Oxygen Wannier orbitals and the binding of the Zhang–Rice singlet

1. Model and premises

Consider a square lattice of N metal ions with periodic boundary conditions, and take the lattice constant as the unit of length. The metal ions sit at the integer points R, and the oxygen ions at the bond centres R + x̂/2 and R + ŷ/2. We keep one d orbital of x²−y² symmetry on each metal ion and, on each oxygen ion, the p orbital that points along the bond. All operators refer to holes, so the vacuum |0⟩ has these orbitals filled with electrons. The operator d_Rσ removes a hole of spin σ from metal site R; a(r) and b(r) do the same for oxygen on the x and y bonds. Spin labels are omitted where they play no part.

The premises are as follows.

(i) A hole has energy 0 on the metal and Δ on oxygen. Two holes on one metal ion repel with energy U. There is no other interaction.

(ii) Holes hop between neighbouring metal and oxygen ions with an amplitude of magnitude t = t_pd. There is no oxygen–oxygen hopping.

(iii) The energies obey 0 < Δ < U, and t is small compared with both Δ and U − Δ.

(iv) The lattice holds N + 1 holes, one more than the undoped state.

A p orbital is odd along its bond, and the d orbital changes sign under a quarter turn. The four hopping amplitudes around a metal ion therefore carry the signs of the normalised plaquette orbital

P_R = ½ [a(R + x̂/2) − a(R − x̂/2) − b(R + ŷ/2) + b(R − ŷ/2)].

With N_O the number of oxygen holes, the Hamiltonian is H = H₀ + H₁, where

H₀ = Δ N_O + U Σ_R d†_R↑ d_R↑ d†_R↓ d_R↓,
H₁ = 2t Σ_Rσ (d†_Rσ P_Rσ + P†_Rσ d_Rσ).    (1)

At t = 0 the undoped ground states have one hole on each metal site. The added hole costs Δ on oxygen and U on the metal, so by (iii) it goes to oxygen.

2. Orthogonalising the plaquette orbitals

Neighbouring plaquettes share one oxygen ion, which enters them with coefficients +½ and −½. Hence the anticommutator {P_R, P†_R′} equals 1 for R = R′, −1/4 for nearest neighbours, and 0 otherwise. The P_R are thus not independent fermion modes.

Translation symmetry makes this overlap diagonal in wave vector. Define a_k = (1/√N) Σ_r exp(−ik·r) a(r), with r the actual position of the ion, and transform b, d and P in the same way. Then

P_k = i(s_x a_k − s_y b_k),  s_x = sin(k_x/2),  s_y = sin(k_y/2).

The squared norm of this mode is μ_k² = s_x² + s_y², so that

μ_k = √[1 − (cos k_x + cos k_y)/2].    (2)

Dividing by the norm and adding the orthogonal combination gives

φ_k = i(s_x a_k − s_y b_k)/μ_k,
ψ_k = i(s_y a_k + s_x b_k)/μ_k.    (3)

The transformation is unitary, so φ and ψ are independent canonical fermions. At k = 0, where P_k and μ_k both vanish, we choose φ = a and ψ = b. The relation P_k = μ_k φ_k then holds throughout the Brillouin zone. The modes ψ_k do not appear in H₁ and form a flat nonbonding band at energy Δ.

The oxygen Wannier orbitals are

φ_R = (1/√N) Σ_k exp(ik·R) φ_k.

They are orthonormal, and there is one for each metal site. Transforming P_k = μ_k φ_k back to the lattice gives

P_R = Σ_R′ λ(R − R′) φ_R′,  λ(R) = (1/N) Σ_k μ_k exp(ik·R).    (4)

Since μ_k is real and even, so is λ(R). The hybridisation becomes

H₁ = 2t Σ_RR′σ λ(R − R′) (d†_Rσ φ_R′σ + φ†_R′σ d_Rσ).    (5)

A metal orbital therefore couples to the Wannier orbital at separation R with amplitude 2tλ(R).

3. The coefficients λ(R)

The cosines in (2) average to zero over the zone, so Parseval's theorem gives the sum rule

Σ_R λ(R)² = (1/N) Σ_k μ_k² = 1.    (6)

For N → ∞ the sum in (4) becomes an integral. Put θ = k_y/2 and write μ_k² = (1 + s_x²)[1 − cos²θ/(1 + s_x²)]. The k_y integral is then a complete elliptic integral, E(m) = ∫ √(1 − m sin²θ) dθ taken from 0 to π/2. For R = (l, 0),

λ(l, 0) = (2/π²) ∫ cos(l k_x) √(1 + s_x²) E(1/(1 + s_x²)) dk_x,    (7)

with k_x running from 0 to π. Numerical quadrature yields

λ₀ = λ(0, 0) = 0.958,  λ₁ = λ(1, 0) = -0.140.

By (4), λ₀ is the overlap of a Wannier orbital with the plaquette orbital of its own cell. That cell contributes λ₀² = 0.918 to the sum rule. The four nearest cells contribute 4λ₁² = 0.079, which leaves 0.0036 for all others together.

4. The second-order Hamiltonian

Let Q project on the states with one hole on every metal site and one on oxygen. They are degenerate under H₀, with energy Δ. A single hop changes a metal occupation, so QH₁Q = 0, and degenerate perturbation theory gives

H_eff = Δ − Q H₁ (H₀ − Δ)⁻¹ H₁ Q.

Write H₁ = 2t Σ_R (T_R + T†_R) with T_R = Σ_σ d†_Rσ P_Rσ. The operator T_R moves the oxygen hole onto site R, at a cost U − Δ. Its adjoint moves the metal hole onto oxygen, at a cost Δ. The second hop must restore the occupation of the same site, so

H_eff = Δ − 4t² Σ_R Q [T†_R T_R/(U − Δ) + T_R T†_R/Δ] Q.    (8)

Let S_R be the spin of the metal hole, in units of ħ. Let n_R and s_R be the hole number and spin in the plaquette orbital P_R. Using {P_R, P†_R} = 1 and the single occupation of the metal site, we reorder the operators to obtain

T†_R T_R = n_R − X_R,  T_R T†_R = 1 − X_R,
X_R = Σ_σσ′ d†_Rσ d_Rσ′ P†_Rσ′ P_Rσ.

The terms of X_R with σ = σ′ sum to n_R/2 + 2Sᶻsᶻ. Those with σ ≠ σ′ sum to S⁺s⁻ + S⁻s⁺. Hence X_R = n_R/2 + 2(S_R·s_R), and (8) becomes

H_eff = E₀ + Δ + Σ_R (J S_R·s_R + W n_R),    (9)

with

E₀ = −4Nt²/Δ,
J = 8t² [1/Δ + 1/(U − Δ)],
W = 2t² [1/Δ − 1/(U − Δ)].

The constant E₀ is the second-order energy of the undoped lattice, for which n_R and s_R vanish. The two virtual processes add in the exchange J, which is antiferromagnetic by (iii). They oppose each other in the potential W.

5. Singlet–triplet splitting and binding energy

Place the added hole in the Wannier orbital at the origin, and call its spin s. Insert (4) into n_R and s_R. Terms that transfer the hole to another Wannier orbital have zero expectation value in such a state. The remaining terms replace n_R by λ(R)² and s_R by λ(R)² s. With the sum rule (6), the block of H_eff for a hole in this cell is

H_cell = E₀ + Δ + W + J λ₀² S₀·s + J Σ_(R≠0) λ(R)² S_R·s.    (10)

The term in λ₀² is diagonalised by coupling s to the spin S₀ of the central ion. Dropping the site label, the Zhang–Rice singlet is

|S⟩ = (1/√2)(d†↑ φ†↓ − d†↓ φ†↑)|0⟩,

with S₀·s = −3/4. The three triplet states have S₀·s = +1/4.

Take any fixed state of the other metal spins. The last term of (10) has zero expectation value in the singlet, because ⟨s⟩ = 0 there. Its average over the three triplet states vanishes as well. The singlet energy and the centre of the triplet are therefore

E_S = E₀ + Δ + W − (3/4) λ₀² J,
E_T = E₀ + Δ + W + (1/4) λ₀² J.

Their difference is the singlet–triplet splitting,

E_ST = λ₀² J = 8 λ₀² t² [1/Δ + 1/(U − Δ)].    (11)

A hole in the nonbonding band has n_R = 0 and s_R = 0 for every R, so its energy is E₀ + Δ. Measured from this level, the binding energy of the singlet is

E_B = (3/4) λ₀² J − W = (6λ₀² − 2) t²/Δ + (6λ₀² + 2) t²/(U − Δ).    (12)

It is positive because λ₀² > 1/3. Since E_S is an expectation value of H_eff, the variational principle places the lowest level of H_eff at least E_B below the nonbonding band.

The bracket in (11) equals U/[Δ(U − Δ)]. At fixed t and U the splitting is thus smallest at Δ = U/2 and grows with Δ beyond that point, within the range allowed by (iii). Double occupation of the metal ion supplies the fraction Δ/U of the splitting.

6. The isolated cell to all orders

Equation (11) can be compared with the solution for a single cell, made of one d orbital and its own Wannier orbital, coupled by τ = 2tλ₀ and holding two holes. Hopping conserves spin, and the doubly occupied states |dd⟩ = d†↑d†↓|0⟩ and |φφ⟩ = φ†↑φ†↓|0⟩ are singlets. The triplet therefore stays at energy Δ.

Acting on either doubly occupied state, the hopping gives √2 τ|S⟩. Relative to the triplet, the unperturbed energies of |S⟩, |dd⟩ and |φφ⟩ are 0, U − Δ and Δ. For an eigenstate lying a distance x below the triplet, the amplitudes obey

c_dd = −√2 τ c_S/(U − Δ + x),
c_φφ = −√2 τ c_S/(Δ + x),    (13)

together with −x c_S = √2 τ (c_dd + c_φφ). Eliminating them gives

x = 2τ² [1/(Δ + x) + 1/(U − Δ + x)].    (14)

The right side equals E_ST at x = 0 and decreases as x grows. There is consequently one positive root, and it is smaller than E_ST. For positive D and x we also have 1/(D + x) > 1/D − x/D². Applied to both terms of (14), this gives x > E_ST − ηx, and so

E_ST/(1 + η) < x < E_ST,  η = 2τ² [1/Δ² + 1/(U − Δ)²].    (15)

The splitting of the isolated cell thus approaches (11) as η → 0, and the relative excess E_ST/x − 1 is less than η.

7. Illustration: a nickelate plane with large Δ

Take a model NiO₂ plane standing for hole-doped NdNiO₂, subject to premises (i) and (ii). We assume Δ = 6 eV and U = 10 eV, so that U/2 < Δ < U, and compare two assumed hopping amplitudes, t = 0.5 eV and t = 1.0 eV. The results belong to this model and are not properties of the compound. The weights in the table are the squared amplitudes (13), normalised to unit sum.

Quantity | t = 0.5 eV | t = 1.0 eV
Coupling τ = 2tλ₀ (eV) | 0.958 | 1.92
Splitting E_ST from (11) (eV) | 0.765 | 3.06
Binding energy E_B from (12) (eV) | 0.615 | 2.46
Parameter η from (15) | 0.166 | 0.663
Cell splitting x from (14) (eV) | 0.669 | 2.11
Weight of one hole on Ni and one on O | 0.888 | 0.764
Weight of both holes on Ni | 0.075 | 0.150
Weight of both holes on O | 0.037 | 0.085

The second-order splitting exceeds that of the isolated cell by 14% for the weaker hopping and by 45% for the stronger, in each case within the bound (15). Double occupation of nickel supplies 60% of E_ST. Because U − Δ < Δ, the singlet of this model contains more weight with both holes on nickel than with both on oxygen.

The second-order splitting E_ST and the cell splitting x are both smallest at Δ = U/2, as the figure shows by varying Δ at fixed t = 0.5 eV and U = 10 eV. The cell result stays between the bounds (15), which are close together in the middle of the range and separate as Δ or U − Δ becomes comparable with τ. Unlike the splittings, the binding energy E_B is not symmetric about U/2: it is larger on the side of the nickelate model, where the potential W is attractive.

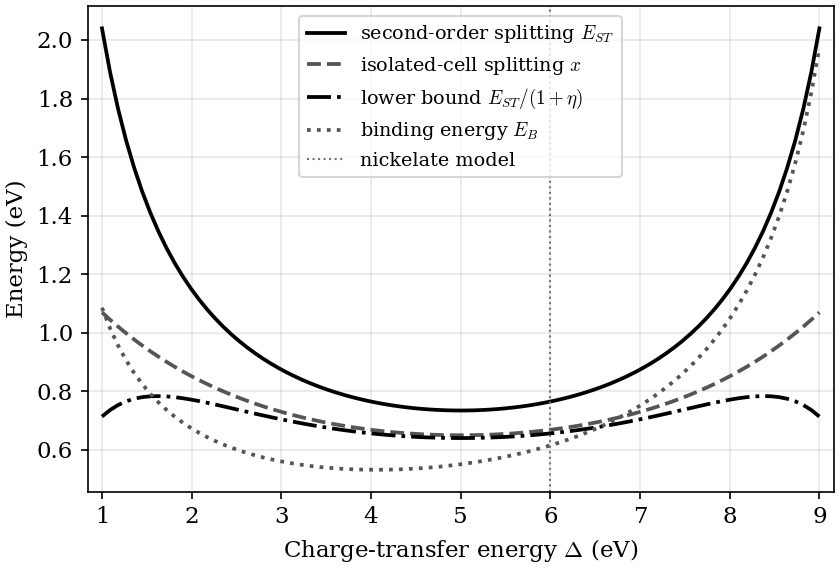

